# Asymptotic error of the log-squared EKV interpolation

## Statement

In the charge-based model of a long-channel MOSFET, the normalized inversion charge $q$ at the source and the normalized forward current $i$ follow from

$$2q+\ln q=v,\qquad i=q^2+q,\qquad v=\frac{V_P-V_S}{\phi_t}. \tag{1}$$

Here $V_P$ is the pinch-off voltage, $V_S$ the source voltage and $V_P-V_S$ the pinch-off overdrive. The thermal voltage is $\phi_t=k_BT/e_0$, with $e_0$ the elementary charge. Weak inversion is the limit $v\to-\infty$ and strong inversion the limit $v\to+\infty$. The log-squared interpolation of the EKV (Enz–Krummenacher–Vittoz) model replaces the implicit pair (1) by the explicit function

$$i_E=\left[\ln\left(1+e^{v/2}\right)\right]^2 . \tag{2}$$

Its relative error is defined as

$$\varepsilon(v)=\frac{i_E(v)}{i(v)}-1, \tag{3}$$

so that a positive value means an overestimate of the current.

**Result.** In weak inversion

$$\varepsilon=-e^{v/2}+\frac{23}{12}\,e^{v}+O\!\left(e^{3v/2}\right). \tag{4}$$

In strong inversion, with the abbreviation $\ell=\ln(v/2)$,

$$\varepsilon=\frac{2(\ell-1)}{v}+\frac{(\ell-2)(3\ell-2)}{v^2}+O\!\left(\frac{\ell^3}{v^3}\right). \tag{5}$$

Both expressions tend to zero, so the interpolation is correct to leading order at both extremes. The error vanishes exponentially in weak inversion, but in strong inversion it decays as slowly as $2[\ln(v/2)-1]/v$. For a model silicon transistor at 77 K with 0.6 V of pinch-off overdrive, the interpolation overestimates the forward current by 6.43 %. The false assumption that the error is exponentially small on both sides gives a relative error of 1.02 × 10⁻²¹ instead.

## Premises and reference model

The device is an n-channel transistor of width $W$ and length $L$, in a steady state at uniform temperature. Voltages are referred to the bulk. The premises are the following.

1. The inversion layer is a sheet whose charge per area has the magnitude $Q$. At fixed gate voltage, $Q$ is set by the local surface potential $\psi_s$ and the local channel voltage $V$. The latter is the electron quasi-Fermi potential and runs from $V_S$ at the source to $V_D$ at the drain.
2. The charge is linear in the surface potential, $dQ=-nC_{ox}\,d\psi_s$. The slope factor $n$ and the gate capacitance per area $C_{ox}$ are constants.
3. The electrons obey Boltzmann statistics in the form $Q\propto\exp[(\psi_s-V)/\phi_t]$, with a prefactor that is constant along the channel.
4. Transport is by drift and diffusion with a constant mobility $\mu$, so that the drain current is $I_D=\mu WQ\,dV/dy$, where $y$ runs from source to drain.

Put $q=Q/(2nC_{ox}\phi_t)$ at any point of the channel. Premise 3 gives $dq/q=(d\psi_s-dV)/\phi_t$, and premise 2 gives $d\psi_s/\phi_t=-2\,dq$. Together they yield

$$\left(2+\frac1q\right)dq=-\frac{dV}{\phi_t}. \tag{6}$$

The integral of (6) is $2q+\ln q=(V_P-V)/\phi_t$. The constant of integration defines $V_P$ as the channel voltage at which $2q+\ln q$ vanishes. At the source this is the first relation of (1). Integrating premise 4 along the channel and using (6) gives

$$I_D=I_{\rm spec}\int_{q_D}^{q_S}(2q+1)\,dq=I_{\rm spec}\left[(q_S^2+q_S)-(q_D^2+q_D)\right], \tag{7}$$

where $q_S$ and $q_D$ are the charges at source and drain and $I_{\rm spec}=2n\mu C_{ox}\phi_t^2\,W/L$. The source term is the forward current $I_F=I_{\rm spec}\,i$. It is the limit of the drain current in saturation, $q_D\to0$. From here on $q$ means $q_S$. The word "error" means the departure of (2) from (1), so every result below is a statement about the model that premises 1 to 4 define.

Three properties of (1) are needed. First, $2q+\ln q$ increases from $-\infty$ to $+\infty$ on $q>0$, so each $v$ has one root $q$, and this root increases with $v$. Second, $dq/dv=q/(2q+1)$ and $di/dq=2q+1$, so that

$$\frac{di}{dv}=q. \tag{8}$$

The current is therefore an increasing and convex function of $v$. Third, $q=1$ at $v=2$. For $v>2$ the logarithm of $q$ is positive, and $q=v/2-\tfrac12\ln q$ lies below $v/2$. Then $\ln q<\ell$, and the same equation gives a lower bound as well:

$$\frac v2-\frac{\ell}{2}<q<\frac v2\qquad(v>2). \tag{9}$$

## A wrong attempt

**The argument in this section is wrong, and its conclusion (W5) is false.** One of its five lines is at fault.

*Weak inversion.* For $v\to-\infty$ the charge is small. Dropping $2q$ beside $\ln q$ and $q^2$ beside $q$ leaves $i\approx e^v$, and the dropped terms are of relative order $e^v$. Expansion of the logarithm in (2) gives the interpolation, and hence the error:

$$i=e^v\left[1+O(e^v)\right],\qquad i_E=e^v\left[1-e^{v/2}+O(e^v)\right],\qquad \varepsilon\simeq-e^{v/2}. \tag{W1}$$

*Strong inversion.* For $v\to+\infty$ the charge is large and the roles are exchanged. Dropping $\ln q$ beside $2q$ and $q$ beside $q^2$ leaves the square law:

$$\frac{i}{v^2/4}\to1. \tag{W2}$$

In weak inversion the reference current met its asymptote with a relative remainder of order $e^{-|v|}$. The attempt takes the same to hold on this side:

$$i=\frac{v^2}{4}\left[1+O(e^{-v})\right]. \tag{W3}$$

The interpolation is expanded by means of $\ln(1+e^{v/2})=v/2+\ln(1+e^{-v/2})$:

$$i_E=\frac{v^2}{4}\left[1+\frac4v\,e^{-v/2}+O\!\left(\frac{e^{-v}}{v}\right)\right]. \tag{W4}$$

Division of (W4) by (W3) gives the wrong answer,

$$\varepsilon_{\rm wrong}\simeq\frac4v\,e^{-v/2}. \tag{W5}$$

At 77 K the thermal voltage is 6.64 mV, and an overdrive of 0.6 V corresponds to $v$ = 90.42. Line (W5) then claims a relative error of 1.02 × 10⁻²¹, and with it that (1) and (2) are interchangeable at this bias.

## The symptom

A claimed solution of an implicit equation can be checked by substitution, without solving the equation. The charge that would carry the interpolated current is the positive root $\tilde q$ of $\tilde q^2+\tilde q=i_E$. Putting it into the charge relation leaves a residual $r$:

$$\tilde q=\frac{\sqrt{1+4i_E}-1}{2},\qquad r=2\tilde q+\ln\tilde q-v. \tag{10}$$

By construction $i(v+r)=i_E(v)$. Thus $r\phi_t$ is the extra overdrive that the reference model needs in order to deliver the interpolated current.

The residual is tied to the error. A convex function lies above its tangent, so (8) gives $i(v+r)\ge i(v)+rq$. With $i(v+r)-i(v)=\varepsilon i$ and $i/q=q+1$, this becomes $r\le\varepsilon(q+1)$. For $v>2$ and a positive error, the upper bound in (9) then gives

$$r<\varepsilon\left(\frac v2+1\right). \tag{11}$$

If (W5) were right, the residual at the chosen bias would not exceed about 4.7 × 10⁻²⁰. Direct evaluation of (2) and (10) gives $i_E$ = 2044.2 and $\tilde q$ = 44.72, and so

> $r$ = 2.81, which is an overdrive mismatch of 18.6 mV.

The residual is more than two thermal voltages, and (W5) fails the check. Read in the other direction, (11) puts a lower bound of about 6.1 % on the error.

The trend with bias contradicts (W5) as well. For large $v$, line (W4) and (10) give $\tilde q=v/2-\tfrac12+O(1/v)$, and therefore

$$r=\ell-1+O(1/v). \tag{12}$$

The residual grows without bound, whereas (W5) combined with (11) would force it to zero.

## The faulty line

The fault is in **(W3)**. Line (W2) says that a ratio tends to one and says nothing about the rate. Line (W3) supplies a rate by copying it from weak inversion, without evaluating the terms that were dropped.

On both sides the dropped terms are small by a power of $q$ or of $1/q$, apart from a logarithm. What differs is the way $q$ depends on $v$. In weak inversion $q\simeq e^v$, so a correction of relative order $q$ is exponentially small in $v$. In strong inversion $q\simeq v/2$, so a correction of relative order $1/q$ is an inverse power of $v$.

Two such corrections were lost. The term $\ln q$ in the charge relation lowers $q$ below $v/2$ by the fraction $\ell/v$, and so lowers $q^2$ by the fraction $2\ell/v$. The linear term in $i=q^2+q$ raises the current by the fraction $1/q\simeq2/v$. The line should read

$$i=\frac{v^2}{4}\left[1-\frac{2(\ell-1)}{v}+O\!\left(\frac{\ell^2}{v^2}\right)\right], \tag{13}$$

as the next section proves. Lines (W1), (W2) and (W4) stand. The quantity in (W5) is the relative distance of the interpolation from the square law $v^2/4$. The attempt mistook it for the distance from the reference current.

## The mended derivation

### Weak inversion

The charge relation can be written as $q=e^ve^{-2q}$, which shows that $0<q<e^v$. Expanding the factor $e^{-2q}$ and substituting once gives $q=e^v-2e^{2v}+O(e^{3v})$. Adding $q^2=e^{2v}+O(e^{3v})$ gives

$$i=e^v\left[1-e^v+O(e^{2v})\right]. \tag{14}$$

With $u=e^{v/2}$, the series $\ln(1+u)=u-u^2/2+u^3/3-\dots$ squares to

$$i_E=u^2\left[1-u+\frac{11}{12}u^2+O(u^3)\right]. \tag{15}$$

Division by (14) multiplies the bracket by $1+u^2+O(u^4)$. The coefficient of $u^2$ becomes $11/12+1=23/12$, which proves (4). The leading error on this side comes from the interpolation's own series, and it is negative.

### Strong inversion: the charge

Put $x=v/2$, so that $\ell=\ln x$ and the charge relation is

$$q=x-\tfrac12\ln q. \tag{16}$$

The bounds (9) give $q=x[1+O(\ell/x)]$ and hence $\ln q=\ell+O(\ell/x)$. Insertion in (16) yields $q=x-\ell/2+O(\ell/x)$. This improved charge gives an improved logarithm,

$$\ln q=\ell+\ln\left[1-\frac{\ell}{2x}+O\!\left(\frac{\ell}{x^2}\right)\right]=\ell-\frac{\ell}{2x}+O\!\left(\frac{\ell^2}{x^2}\right),$$

and a second insertion in (16) gives

$$q=x-\frac\ell2+\frac{\ell}{4x}+O\!\left(\frac{\ell^2}{x^2}\right). \tag{17}$$

### Strong inversion: the current

The square of (17) is

$$q^2=x^2-x\ell+\frac{\ell^2}{4}+\frac\ell2+O\!\left(\frac{\ell^2}{x}\right).$$

When $q$ is added, the terms $+\ell/2$ and $-\ell/2$ cancel, leaving

$$i=x^2-x(\ell-1)+\frac{\ell^2}{4}+O\!\left(\frac{\ell^2}{x}\right). \tag{18}$$

This proves (13). The interpolation has the form

$$i_E=(x+\delta)^2,\qquad \delta=\ln\left(1+e^{-x}\right),\qquad 0<\delta<e^{-x}. \tag{19}$$

It differs from $x^2$ by an exponentially small amount and has no term to match $-x(\ell-1)$. The absolute difference $i_E-i\simeq x(\ell-1)$ therefore grows with bias, although the relative difference tends to zero.

### Strong inversion: the ratio

The contribution of $\delta$ falls faster than any power of $1/x$ and can be absorbed in the remainder. From (18) and (19),

$$1+\varepsilon=\left[1-\frac{\ell-1}{x}+\frac{\ell^2}{4x^2}+O\!\left(\frac{\ell^2}{x^3}\right)\right]^{-1}.$$

The geometric series gives

$$\varepsilon=\frac{\ell-1}{x}+\frac{4(\ell-1)^2-\ell^2}{4x^2}+O\!\left(\frac{\ell^3}{x^3}\right).$$

Since $4(\ell-1)^2-\ell^2=(\ell-2)(3\ell-2)$ and $x=v/2$, this is (5). It follows that $\varepsilon\,e^{av}\to\infty$ for every $a>0$, so no decaying exponential bounds the error in strong inversion.

### A form without expansion

The error can also be written with $q$ as the parameter. Squaring $x=q+\tfrac12\ln q$ gives $x^2-i=q(\ln q-1)+\tfrac14(\ln q)^2$. With (19), for every $v$,

$$\varepsilon=\frac{\ln q-1}{q+1}+\frac{(\ln q)^2}{4q(q+1)}+\frac{2x\delta+\delta^2}{q(q+1)}. \tag{20}$$

For $v>0$ the last two terms cannot be negative, so the first term is a lower bound on the error. That term is positive when $q>e$, that is, when $v>2e+1$. The interpolation overestimates the current throughout this range. The third term tends to $(4/v)e^{-v/2}$ in ratio as $v\to\infty$. The wrong attempt thus kept the third term and lost the first two.

### Two consequences

The source transconductance is $-\partial I_F/\partial V_S=(I_{\rm spec}/\phi_t)\,di/dv$. The reference slope is $q$ by (8), and differentiation of (2) gives the interpolated slope $(x+\delta)/(1+e^{-x})$. With (17), the relative error of the transconductance is

$$\varepsilon_g=\frac{x+\delta}{(1+e^{-x})\,q}-1=\frac{\ell}{v}+O\!\left(\frac{\ell^2}{v^2}\right). \tag{21}$$

It decays as slowly as the error of the current, with half the coefficient of $\ell/v$.

A constant shift of the pinch-off voltage does not remove the slow decay. If the interpolation is evaluated at $v-\sigma$ with a fixed $\sigma$, its square law becomes $x^2-\sigma x+\sigma^2/4$. Division by (18) gives

$$\frac{i_E(v-\sigma)}{i(v)}-1=\frac{2(\ell-1-\sigma)}{v}+O\!\left(\frac{\ell^2}{v^2}\right). \tag{22}$$

The shift cancels the leading term at the single bias where $\ell=1+\sigma$, and the term $2\ell/v$ survives as $v\to\infty$.

## Size of the error at 77 K

The error depends on temperature and overdrive through $v$, and no material constant enters it. For the model silicon transistor at 77 K and 0.6 V, numerical solution of (1) gives the following values.

| Quantity | Value |
|---|---|
| Normalized overdrive $v$ | 90.42 |
| $\ell=\ln(v/2)$ | 3.811 |
| Charge $q$ from (1) | 43.33 |
| Reference current $i$ | 1920.6 |
| Interpolated current $i_E$ | 2044.2 |
| Error $\varepsilon$ from (3) | 6.431 % |
| First term of (5) | 6.218 % |
| Both terms of (5) | 6.427 % |
| Wrong answer (W5), as a fraction | 1.02 × 10⁻²¹ |

The wrong answer is too small by a factor of 6.3 × 10¹⁹. The first term of (5) accounts for 96.7 % of the error. In the form (20) the three terms are 0.0625, 0.00185 and 1.09 × 10⁻²¹, and the wrong attempt retained the smallest of them. The transconductance is overestimated by 4.35 %, against 4.21 % from the leading term of (21).

For a scale of current, take the following assumed model parameters: $n$ = 1.25, $\mu$ = 1000 cm²/(V s), $W/L$ = 10, and a gate dielectric of relative permittivity 4 and thickness 10 nm. The capacitance $C_{ox}$ is the permittivity of the dielectric divided by its thickness. These values give $I_{\rm spec}$ = 390 nA. The model's forward current is then 0.749 mA from (1) and 0.797 mA from (2), an excess of 0.048 mA.

The next table shows how the error decays on either side of this bias.

| $v$ | $\varepsilon$ from (3), % | First term of (5), % | Both terms of (5), % | (W5), as a fraction |
|---|---|---|---|---|
| 20 | 13.3 | 13.0 | 13.4 | 9.1 × 10⁻⁶ |
| 40 | 10.4 | 9.98 | 10.4 | 2.1 × 10⁻¹⁰ |
| 90.4 | 6.43 | 6.22 | 6.43 | 1.0 × 10⁻²¹ |
| 200 | 3.68 | 3.61 | 3.68 | 7.4 × 10⁻⁴⁶ |
| 400 | 2.18 | 2.15 | 2.18 | 1.4 × 10⁻⁸⁹ |

Doubling $v$ between the last two rows divides the error by 1.69. This is less than two because the logarithm in the numerator of (5) grows.

Numerical evaluation of (3) connects the two limits. The error has a local minimum of −21.4 % at $v$ = −0.57, passes through zero at $v$ = 4.93, and has a local maximum of 13.5 % at $v$ = 16.7. The chosen bias lies beyond this maximum.

The error (3) is compared in the figure with the expansion (5) and with the wrong answer (W5), on a logarithmic axis of $v$ with the chosen bias $v$ = 90.4 marked. From about $v$ = 20 upward, the two terms of (5) follow the slow decay of the error closely, and the first term alone lies only slightly below it. Line (W5) cannot be told from zero on this scale anywhere in that range, although the error is still 2.18 % at $v$ = 400.

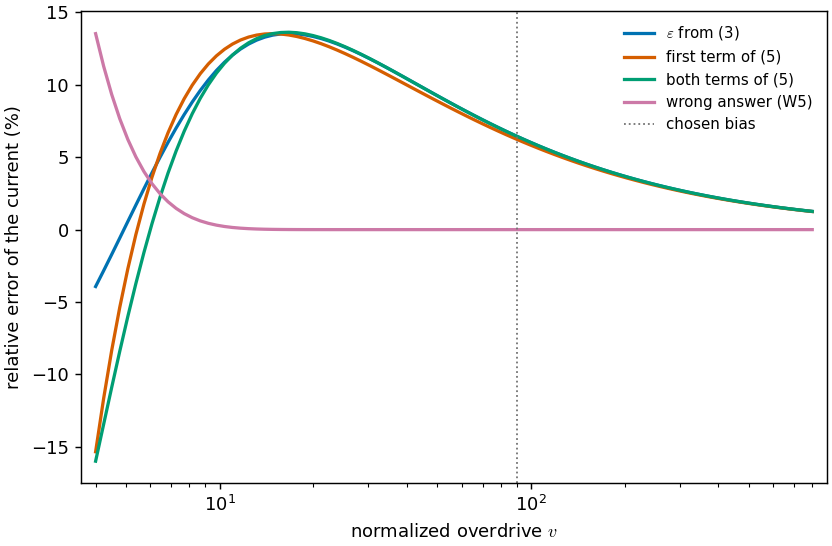

At fixed overdrive $v$ is proportional to $1/T$, so by (5) the error falls on cooling as $T$ times a logarithm. The same overdrive at 300 K gives $v$ = 23.2 and an error of 12.9 %. Cooling from there to 77 K divides the error by 2.01.

The slip also misplaces the bias at which a given accuracy is reached. Line (W5) predicts that the relative error has fallen to 0.01 at $v$ = 7.86, an overdrive of 52 mV at 77 K. The error (3) at that point is in fact 0.083. Beyond its maximum, the error of the model comes down to 0.01 at $v$ = 1060, which at the same temperature is an overdrive of 7.0 V.